# Dissolving oxide precipitates: what the frozen radius does to the transient correction

A spherical precipitate of initial radius $R_0$ dissolves in a matrix. The solute concentration is $c_p$ inside the precipitate, $c_s$ in the matrix at the interface and $c_0$ far away, with $c_0<c_s<c_p$. All concentrations are amounts per volume. With the diffusivity $D$ and

$$k=\frac{2(c_s-c_0)}{c_p-c_s},$$

the Whelan rate equation reads

$$\frac{dR}{dt}=-\frac{kD}{2R}-\frac{k}{2}\sqrt{\frac{D}{\pi t}} .$$

The first term alone gives $R^2=R_0^2-kDt$ and the steady dissolution time $t_0=R_0^2/(kD)$. To first order in $\sqrt k$, the second term shortens this to

$$t_W=t_0\left(1-\frac{\sqrt{\pi k}}{2}\right).$$

The assumption examined here is the **frozen radius**: the diffusion field at time $t$ is taken to be that of a sphere which has had its present radius since $t=0$. Dropping it changes the coefficient of $\sqrt k$.

The other premises stay in force throughout:

- The precipitate is alone in an unbounded matrix, which starts at the uniform concentration $c_0$.
- $D$, $c_s$ and $c_p$ are constant, so the anneal is isothermal and $c_s$ does not depend on curvature.
- The interface stays at local equilibrium.
- Matrix fills the vacated volume without any flow of the surrounding matrix.

## Where the assumption enters

Let $\Delta=c_s-c_0$ and $\varphi=r(c-c_0)$. The spherical diffusion equation then becomes one-dimensional:

$$\frac{\partial\varphi}{\partial t}=D\frac{\partial^2\varphi}{\partial r^2},\qquad \varphi(R,t)=\Delta R .$$

If $R$ is held fixed, the boundary value is constant and the solution is

$$\varphi=\Delta R\,\operatorname{erfc}\frac{r-R}{2\sqrt{Dt}},\qquad
\left.\frac{\partial c}{\partial r}\right|_{R}=-\Delta\left(\frac1R+\frac{1}{\sqrt{\pi Dt}}\right).$$

The solute balance at the interface is

$$(c_p-c_s)\frac{dR}{dt}=D\left.\frac{\partial c}{\partial r}\right|_{R}.$$

Inserting the fixed-radius gradient and then letting $R$ vary gives the Whelan equation. The assumption therefore enters at this last step: a gradient derived for constant $R$ is used for a shrinking sphere.

## The problem with a moving radius

Measure distance from the moving interface and use the scaled quantities

$$s=\frac{kDt}{R_0^2},\quad y=\frac{R}{R_0},\quad \xi=\sqrt k\,\frac{r-R}{R_0},\quad \psi=\frac{\varphi}{\Delta R_0}.$$

The diffusion equation and its conditions become

$$\frac{\partial\psi}{\partial s}=\frac{\partial^2\psi}{\partial\xi^2}+\sqrt k\,\frac{dy}{ds}\frac{\partial\psi}{\partial\xi},\qquad \psi(0,s)=y(s),\qquad \psi(\xi,0)=0,$$

with $\psi\to0$ far away. Since $\partial c/\partial r=(\partial\varphi/\partial r)/R-\Delta/R$ at the interface, the solute balance becomes

$$\frac{d(y^2)}{ds}=-1-\sqrt k\,g(s),\qquad g(s)=-\left.\frac{\partial\psi}{\partial\xi}\right|_{\xi=0}.$$

No frozen radius has been used. The steady term $-1$ is unchanged, and the whole effect of the field's history sits in $g$.

Integrating up to the scaled dissolution time $s_d$, where $y=0$, gives

$$s_d=1-\sqrt k\int_0^{s_d} g\,ds .$$

To obtain $s_d$ to order $\sqrt k$, it suffices to evaluate the integral at leading order. There $y=\sqrt{1-s}$, the upper limit is 1, and the term with $\sqrt k$ in the diffusion equation drops out.

## The first correction

For a wall value that jumps from 0 to 1 at $s=0$, the solution is $\operatorname{erfc}(\xi/2\sqrt s)$ and the outward gradient at the wall is $1/\sqrt{\pi s}$. The wall value here starts at 1 and then falls continuously. Superposing the starting step and all later changes gives

$$g(s)=\frac{1}{\sqrt{\pi s}}+\int_0^s\frac{dy/ds'}{\sqrt{\pi(s-s')}}\,ds' .$$

The second term is a memory term. It is negative because the sphere shrinks: solute released while the sphere was larger is still nearby and reduces the gradient.

With $dy/ds'=-1/(2\sqrt{1-s'})$ the integral can be done:

$$g(s)=\frac{1}{\sqrt\pi}\left(\frac1{\sqrt s}-\operatorname{artanh}\sqrt s\right).$$

The frozen radius instead gives, at the same order,

$$g_W(s)=\frac{y}{\sqrt{\pi s}}=\frac{1}{\sqrt\pi}\sqrt{\frac{1-s}{s}} .$$

| Scaled time $s$ | $g_W$, frozen radius | $g$, moving radius |
|---|---|---|
| 1/4 | 0.977 | 0.818 |
| 1/2 | 0.564 | 0.301 |
| 3/4 | 0.326 | −0.0915 |
| 9/10 | 0.188 | −0.431 |

The two columns differ in sign late in the process. The moving-radius value crosses zero where $\sqrt s\,\operatorname{artanh}\sqrt s=1$, which is at $s=$ 0.695. Before that moment the transient speeds up the shrinkage of $R^2$ relative to the steady law; after it, the transient slows the shrinkage down. The frozen-radius term speeds it up at every $s$ between 0 and 1.

How does the error of the frozen radius build up as the sphere dissolves? The figure shows $g_W$ and $g$ at leading order against the scaled time $s$, a form in which no material parameter remains. The two curves lie close together early on and then separate steadily, with $g$ passing through zero at $s=$ 0.695 and falling steeply towards the end, while $g_W$ stays positive.

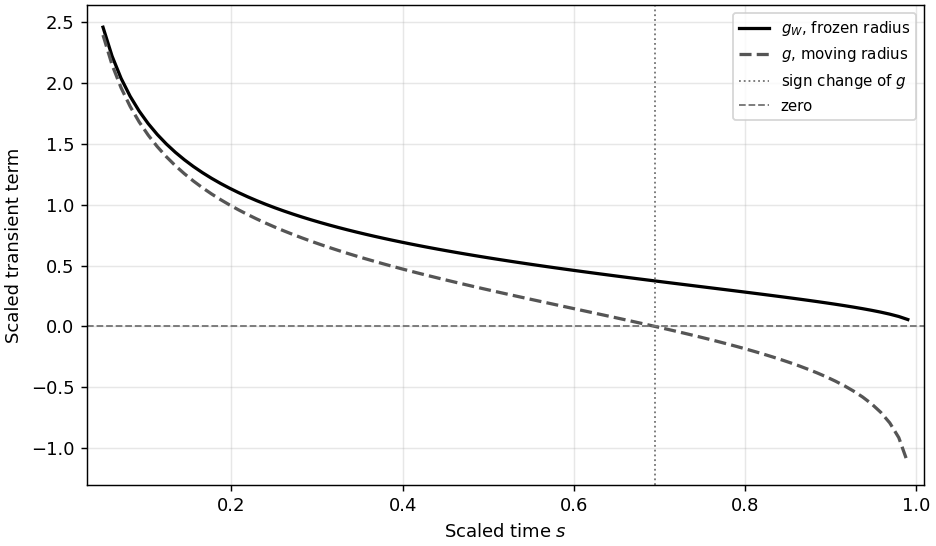

The dissolution time needs the integrals over the whole process:

$$\int_0^1 g_W\,ds=\frac{1}{\sqrt\pi}\cdot\frac{\pi}{2}=\frac{\sqrt\pi}{2},
\qquad
\int_0^1 g\,ds=\frac{1}{\sqrt\pi}(2-1)=\frac1{\sqrt\pi}.$$

The first integral reproduces $t_W$. The second gives the dissolution time without the frozen radius:

$$t_d=t_0\left(1-\sqrt{\frac{k}{\pi}}\right)\quad\text{to first order in }\sqrt k .$$

The correction to the Whelan time is therefore

$$t_d-t_W=t_0\,\frac{\pi-2}{2\sqrt\pi}\,\sqrt k .$$

It is positive, so the frozen radius predicts dissolution too early. It is also of the same order in $k$ as the transient term itself. The frozen radius overstates the transient shortening by the factor $\pi/2$, whatever the value of the small parameter $k$.

## A check by counting solute

When the precipitate vanishes, all its excess solute must be in the matrix. The amount released is $\frac{4\pi}{3}R_0^3(c_p-c_0)$. The amount in the field is

$$4\pi\int_0^\infty r^2(c-c_0)\,dr=\frac{4\pi\Delta R_0^3}{k}\int_0^\infty\xi\,\psi\,d\xi .$$

Equating the two, with $(c_p-c_0)/(c_p-c_s)=1+k/2$, requires

$$\int_0^\infty\xi\,\psi\,d\xi=\frac23\left(1+\frac k2\right).$$

The leading-order field at $s=1$ follows from the same superposition, written with the wall values themselves:

$$\psi(\xi,1)=\frac{\xi}{2\sqrt\pi}\int_0^1\frac{e^{-\xi^2/4v}}{v}\,dv .$$

Its integral weighted with $\xi$ is $2/3$, as the balance demands at leading order. Its plain integral over $\xi$ is $1/\sqrt\pi$, which equals the total of $g$ found above.

The frozen-radius field fails this count. Its amplitude is proportional to the present radius, so it contains no excess solute at the moment when $R=0$, although the entire precipitate has been released.

## Size of the correction for oxide precipitates in silicon

Consider an anneal at 1520 K with oxygen as the diffusing solute. The following are assumed parameters of a model precipitate, with concentrations counted in oxygen atoms.

| Assumed parameter | Value |
|---|---|
| Initial radius $R_0$ | 50 nm |
| Oxygen diffusivity $D$ | 5 × 10⁻¹⁰ cm²/s |
| Concentration at the interface $c_s$ | 8 × 10¹⁷ cm⁻³ |
| Concentration far away $c_0$ | 5 × 10¹⁷ cm⁻³ |
| Concentration in the oxide $c_p$ | 4.5 × 10²² cm⁻³ |

These give $k=$ 1.33 × 10⁻⁵ and $\sqrt k=$ 0.00365. The three dissolution times are:

| Treatment | Dissolution time (s) | Shortening relative to $t_0$ (%) |
|---|---|---|
| Steady term alone, $t_0$ | 3749.9 | 0 |
| Whelan transient, frozen radius, $t_W$ | 3737.8 | 0.324 |
| Transient with moving radius, $t_d$ | 3742.2 | 0.206 |

Dropping the frozen radius lengthens the predicted anneal by 4.41 s, or 0.118 % of the steady time. This removes 36.3 % of the Whelan shortening.

Two comparisons translate this into process terms. All three times are inversely proportional to $D$, so a reduction of $D$ by about 0.118 % lengthens the anneal by the same amount. They are also proportional to $R_0^2$, so an increase of the initial radius by about 0.0294 nm does the same.

The sign change of the transient falls at 2610 s on the leading-order time scale, when the radius is 27.6 nm.

The scaled coordinate also shows how far the solute history extends. One unit of $\xi$ corresponds to

$$L=\frac{R_0}{\sqrt k}=\sqrt{Dt_0},$$

which is 13.7 µm here, or 274 initial radii. The premise of an unbounded matrix thus means that neighbouring precipitates and wafer surfaces lie at distances large compared with $L$.

## Using the result

For a single precipitate under the stated premises, the transient estimate needs one change: replace $\sqrt{\pi k}/2$ by $\sqrt{k/\pi}$. No additional material parameter is required.

Relative to $t_0$, the size of the change depends on $k$ alone. By the first-order formula, it reaches 1 % of the steady time when

$$k=\left(\frac{1}{100}\cdot\frac{2\sqrt\pi}{\pi-2}\right)^2,$$

which is 9.64 × 10⁻⁴. That is 72.3 times the value in the model above. Since $k$ is set by the undersaturation $c_s-c_0$ relative to $c_p-c_s$, this ratio tells how far the model is from a correction of that size.